# Dropping the equivalence of two non-orthogonal SCF solutions

Two equivalent self-consistent-field (SCF) determinants $A$ and $B$ combine to states with the energies

$$E_\pm=\frac{H_{AA}\pm H_{AB}}{1\pm S_{AB}},\tag{1}$$

where $H_{AB}=\langle A|H|B\rangle$ and $S_{AB}=\langle A|B\rangle$. *Equivalent* means that a unitary operator commuting with $H$ maps $A$ onto $B$, which implies $H_{AA}=H_{BB}$. This page locates the step that uses this assumption, derives the correction that appears without it, and evaluates the correction for the ionic and covalent SCF states of a model LiF molecule.

## Conventions

- The spin-orbital basis is real and has the metric $M_{pq}=\langle p|q\rangle$. The real matrices $C_A$ and $C_B$ hold the $N$ occupied orbitals of each determinant as columns. These are orthonormal within each determinant, so $A$ and $B$ are normalised and $H_{AB}=H_{BA}$.
- The Hamiltonian has one-electron integrals $h_{pq}$ and two-electron integrals $\langle pq|rs\rangle$, with $p,r$ belonging to electron 1. We write $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$.
- The overlap matrix of the occupied orbitals is $S=C_A^\dagger MC_B$, so that $S_{AB}=\det S$. We require $0<|S_{AB}|<1$.

## The coupling element

Because $\det S\neq0$, we can define new occupied orbitals for $B$ by $\tilde C_B=C_BS^{-1}$. A linear transformation of the orbitals multiplies a Slater determinant by the determinant of the transformation, so $|B\rangle=\det S\,|\tilde B\rangle$. The new orbitals $\tilde b_j$ are biorthogonal to the orbitals $a_i$ of $A$: $\langle a_i|\tilde b_j\rangle=\delta_{ij}$.

Expand $\langle A|H|\tilde B\rangle$ over permutations of the electrons. Each electron on which an operator does not act contributes a Kronecker delta. The identity permutation therefore survives for a one-electron operator, and the identity and one exchange survive for a two-electron operator:

$$\langle A|H|\tilde B\rangle=\sum_i\langle a_i|h|\tilde b_i\rangle+\frac12\sum_{ij}\langle a_ia_j\|\tilde b_i\tilde b_j\rangle .$$

When the basis expansions are inserted, each sum over an occupied index produces an element of the transition density matrix $\rho=C_BS^{-1}C_A^\dagger$. The result is the generalised Wick theorem for the Hamiltonian:

$$H_{AB}=\det S\left(\sum_{pq}h_{pq}\rho_{qp}+\frac12\sum_{pqrs}\langle pq\|rs\rangle\,\rho_{rp}\rho_{sq}\right).\tag{2}$$

The matrix $\rho$ is idempotent in the basis metric, since $\rho M\rho=C_BS^{-1}SS^{-1}C_A^\dagger=\rho$. Its range is the occupied space of $B$, whereas the range of $\rho^\dagger$ is that of $A$. These spaces differ when $|S_{AB}|<1$, so $\rho$ is not Hermitian.

No step so far has related $H_{AA}$ to $H_{BB}$. Equation (2) thus holds for inequivalent determinants as well.

## Where equivalence enters

Introduce the mean energy, half the energy difference, and an effective coupling:

$$\bar E=\frac{H_{AA}+H_{BB}}2,\qquad \Delta=\frac{H_{AA}-H_{BB}}2,\qquad K=H_{AB}-S_{AB}\bar E .$$

Adding a constant $E_c$ to $H$ adds $E_c$ to $\bar E$ and $E_cS_{AB}$ to $H_{AB}$. Hence $\Delta$ and $K$ are independent of the energy zero. We assume $K\neq0$.

The sum and the difference of the two determinants,

$$|\pm\rangle=\frac{|A\rangle\pm|B\rangle}{\sqrt{2(1\pm S_{AB})}},$$

are orthonormal whether or not $A$ and $B$ are equivalent. In this basis the Hamiltonian has the diagonal elements

$$E^{(0)}_\pm=\frac{\bar E\pm H_{AB}}{1\pm S_{AB}}=\bar E\pm\frac{K}{1\pm S_{AB}}\tag{3}$$

and the off-diagonal element

$$\langle+|H|-\rangle=\frac{H_{AA}-H_{BB}}{2\sqrt{1-S_{AB}^2}}=\frac{\Delta}{\sqrt{1-S_{AB}^2}}.\tag{4}$$

Equivalence enters here, by setting $\Delta=0$. This has two effects: $\bar E$ becomes $H_{AA}$ in (3), and the element (4) vanishes, so that $|\pm\rangle$ diagonalise $H$ within the space of the two determinants. Together they give (1).

## The correction for inequivalent solutions

### Energies

The diagonal elements (3) have the midpoint $\bar E-KS_{AB}/(1-S_{AB}^2)$ and the half-difference $K/(1-S_{AB}^2)$. The ratio of (4) to the magnitude of this half-difference is the dimensionless measure of inequivalence,

$$\eta=\frac{\Delta\sqrt{1-S_{AB}^2}}{|K|}.$$

The eigenvalues of a symmetric two-by-two matrix lie on either side of the midpoint, at a distance equal to the half-difference and the off-diagonal element added in quadrature. Labelling each root by the state it joins at $\eta=0$ gives

$$E_\pm=\bar E+\frac{K}{1-S_{AB}^2}\left(-S_{AB}\pm\sqrt{1+\eta^2}\right).\tag{5}$$

Subtract (3) and use $\sqrt{1+\eta^2}-1=\eta^2/(1+\sqrt{1+\eta^2})$. The shift caused by the mixing of $|+\rangle$ and $|-\rangle$ is

$$\delta E_\pm=E_\pm-E_\pm^{(0)}=\pm\frac{\Delta^2}{K}\,\frac{1}{1+\sqrt{1+\eta^2}}.\tag{6}$$

With $\bar E=H_{AA}-\Delta$ in (3), an expansion at fixed $S_{AB}$ and $K$ gives the corrected form of (1):

$$\boxed{E_\pm=\frac{H_{AA}\pm H_{AB}}{1\pm S_{AB}}-\frac{\Delta}{1\pm S_{AB}}\pm\frac12\frac{\Delta^2}{K}+O(\Delta^4)}\tag{7}$$

The linear term replaces $H_{AA}$ by the mean of the two SCF energies and leaves the states $|\pm\rangle$ unchanged. The quadratic term is the first correction due to a change of the states. It pushes the two levels apart and depends on the overlap through $K$ alone.

By (6), the quadratic term overestimates $|\delta E_\pm|$ by the factor $(1+\sqrt{1+\eta^2})/2$, which is at most $1+\eta^2/4$. The square root has branch points at $\eta=\pm i$, so the series converges for $|\eta|<1$ and diverges for $|\eta|>1$. The energy difference of the two solutions must therefore be compared with their coupling $K$.

### Weights

Take $K<0$, so that $E_+$ is the lower root. Its eigenvector is $\cos\chi\,|+\rangle-\sin\chi\,|-\rangle$, with $\tan2\chi=\eta$ and $|\chi|<\pi/4$. We define the weight of $A$ as the squared projection on the symmetrically orthogonalised state $(|+\rangle+|-\rangle)/\sqrt2$:

$$P_A=\frac{1-\sin2\chi}{2}=\frac12\left(1-\frac{\eta}{\sqrt{1+\eta^2}}\right)=\frac12-\frac\eta2+O(\eta^3).\tag{8}$$

The composition of the state thus changes at first order in $\eta$, while the mixing shift of its energy is of second order.

## A model of stretched LiF

### Hamiltonian

The model has two electrons with fixed spins in four orthonormal spin orbitals. The spin-up electron moves between an orbital $f$ on fluorine and an orbital $l$ on lithium. Occupation of $f$ represents Li$^+$F$^-$, and occupation of $l$ represents the covalent configuration of neutral atoms. The spin-down electron stays on fluorine, where it relaxes by mixing a diffuse orbital $d$ with a compact orbital $c$. No spin projection is applied.

Let $\sigma_z=n_f-n_l$ and $\tau_z=n_d-n_c$, where $n$ denotes an occupation number. Let $\sigma_x$ exchange $f$ with $l$, and let $\tau_x$ exchange $d$ with $c$. At the bond length $R$,

$$H=\frac W2\sigma_z-t\sigma_x-b\tau_x-g\sigma_z\tau_z,\qquad W=D-\frac{e^2}{4\pi\epsilon_0R}.$$

The two-electron term, with strength $g$, favours the diffuse orbital when the transferred electron is on fluorine. The assumed parameters, all taken as independent of $R$, are:

- the energy to form the separated ions from the atoms, $D=$ 2 eV;
- the transfer integral, $t=$ 0.05 eV;
- the mixing of the two spin-down orbitals, $b=$ 2 eV;
- the two-electron coupling, $g=$ 1 eV.

All numbers below belong to this model and are not properties of the real molecule.

### The two SCF solutions

Write the occupied orbitals as $\cos\frac\theta2\,f+\sin\frac\theta2\,l$ and $\cos\frac\phi2\,d+\sin\frac\phi2\,c$, with both angles between $0$ and $\pi$. The energy of the determinant is

$$E(\theta,\phi)=\frac W2\cos\theta-t\sin\theta-b\sin\phi-g\cos\theta\cos\phi .$$

Minimising over $\phi$ gives $\cot\phi=(g/b)\cos\theta$. With $z=\cot\theta$, the remaining derivative is $dE/d\theta=F(z)\sin\theta$, and the SCF condition reads

$$F(z)=\frac{g^2z}{\sqrt{b^2+(b^2+g^2)z^2}}-tz-\frac W2=0.\tag{9}$$

At the bond lengths used below, (9) has three roots. The outer two have $F'(z)<0$ and are minima of the energy. The largest root is the ionic solution $A$, and the smallest is the covalent solution $B$.

Define $\theta_\pm=(\theta_A\pm\theta_B)/2$, and likewise $\phi_\pm$. The matrix $S$ is diagonal, and $S_{AB}=\cos\theta_-\cos\phi_-$. The spin-up block of $\rho$ gives $\mathrm{tr}(\sigma_z\rho)=\cos\theta_+/\cos\theta_-$ and $\mathrm{tr}(\sigma_x\rho)=\sin\theta_+/\cos\theta_-$, and the spin-down block gives the same expressions in $\phi$. The exchange contraction vanishes because $\rho$ does not connect opposite spins. Equation (2) becomes

$$H_{AB}=\left(\frac W2\cos\theta_+-t\sin\theta_+\right)\cos\phi_--b\sin\phi_+\cos\theta_--g\cos\theta_+\cos\phi_+ .$$

### The point of equivalence

The unitary operator $\sigma_x\tau_x$ turns $H(W)$ into $H(-W)$. It is a symmetry at $W=0$, that is, at $R_0=e^2/(4\pi\epsilon_0D)=$ 7.20 Å. There the outer roots of (9) are

$$z=\pm\sqrt{\frac{g^4/t^2-b^2}{b^2+g^2}},$$

which requires $g^2>tb$. The symmetry maps the angles $(\theta_0,\phi_0)$ of $A$ onto the angles $(\pi-\theta_0,\pi-\phi_0)$ of $B$, so the two solutions are equivalent and (1) holds. The occupation of $f$ is 0.997 in $A$ and 0.0031 in $B$.

The two stationarity conditions at this point are $t\cos\theta_0=g\sin\theta_0\cos\phi_0$ and $b\cos\phi_0=g\cos\theta_0\sin\phi_0$. Their product fixes the overlap. The second condition, with $H_{AB}=-t\sin\phi_0-b\sin\theta_0$, fixes the coupling:

$$S_0=\sin\theta_0\sin\phi_0=\frac{tb}{g^2},\qquad K_0=-t\sin\phi_0\cos^2\theta_0 .$$

The values are $S_0=$ 0.100 and $K_0=$ −44.2 meV. The two levels are split by $2|K_0|/(1-S_0^2)=$ 89.3 meV.

## Size of the correction

### Near the crossing

An SCF energy is stationary with respect to its orbitals, so its total derivative with respect to $W$ is $\frac12\cos\theta$. At $W=0$ this equals $+\frac12\cos\theta_0$ for $A$ and $-\frac12\cos\theta_0$ for $B$. To first order, therefore, $\Delta=\frac12W\cos\theta_0$ and $W=D(R-R_0)/R_0$. To leading order in $R-R_0$, the mixing shift and the parameter $\eta$ are

$$\delta E_+\simeq-\frac{W^2}{8t\sin\phi_0},\qquad \eta\simeq\frac{R-R_0}{L},\qquad L=\frac{2tR_0\sin\phi_0\cos\theta_0}{D\sqrt{1-S_0^2}}.$$

The length $L=$ 0.322 Å is the linear estimate of the distance from $R_0$ at which the series (7) stops converging. It is 4.5 % of $R_0$.

### At finite displacements

Solving (9) afresh at each bond length gives the following two-state parameters.

| $R-R_0$ (Å) | $S_{AB}$ | $K$ (meV) | $\Delta$ (meV) | $\eta$ |
|---|---|---|---|---|
| −1.0 | 0.116 | −50.8 | −160 | −3.13 |
| 0.1 | 0.100 | −44.3 | 13.6 | 0.306 |
| 0.3 | 0.101 | −44.6 | 39.7 | 0.887 |
| 1.0 | 0.108 | −47.8 | 121 | 2.52 |

The coupling is negative in every row, so $E_+$ is the lower level. The next table lists its corrections, each taken relative to (1) or (3) at the same bond length, and the ionic weight (8). The full correction to (1) is the linear term plus $\delta E_+$.

| $R-R_0$ (Å) | Linear term $-\Delta/(1+S_{AB})$ (meV) | Quadratic term $\frac12\Delta^2/K$ (meV) | $\delta E_+$ from (6) (meV) | $P_A$ |
|---|---|---|---|---|
| −1.0 | 144 | −252 | −118 | 0.976 |
| 0.1 | −12.4 | −2.09 | −2.05 | 0.354 |
| 0.3 | −36.1 | −17.7 | −15.2 | 0.168 |
| 1.0 | −109 | −154 | −82.8 | 0.0352 |

The linear term changes sign with $\Delta$, whereas $\delta E_+$ is negative on both sides of the crossing. The two add for $R>R_0$ and partly cancel for $R<R_0$.

The quadratic term follows the mixing shift $\delta E_+$ closely near $R_0$, but falls increasingly below it once $|R-R_0|$ exceeds about $L=$ 0.322 Å. Both are plotted against $R-R_0$ together with the linear term and the full correction to (1), with $D$, $t$, $b$ and $g$ held fixed and (9) solved at each bond length. The full correction is strongly asymmetric, reaching only 26 meV at $R-R_0=$ −1.0 Å but −192 meV at 1.0 Å.

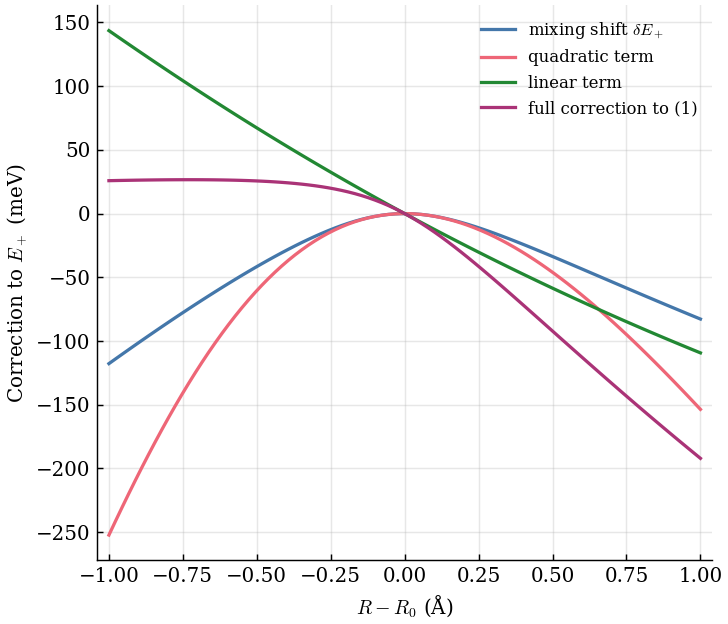

At $R-R_0=$ 0.1 Å, the quadratic term overestimates the mixing shift by 2.3 %. The shift is 2.3 % of the splitting at the crossing, while the ionic weight has moved from 1/2 to 0.354. At 0.3 Å the series still converges, and the overestimate is 17 %.

In the first and last rows $|\eta|>1$, so the series diverges and the closed form (5) is needed. At $R-R_0=$ 1.0 Å, the averaged formula (3) gives a splitting of 96.6 meV and equal weights. Equations (5) and (8) give a splitting of 262 meV and a lower state that is 96.5 % covalent.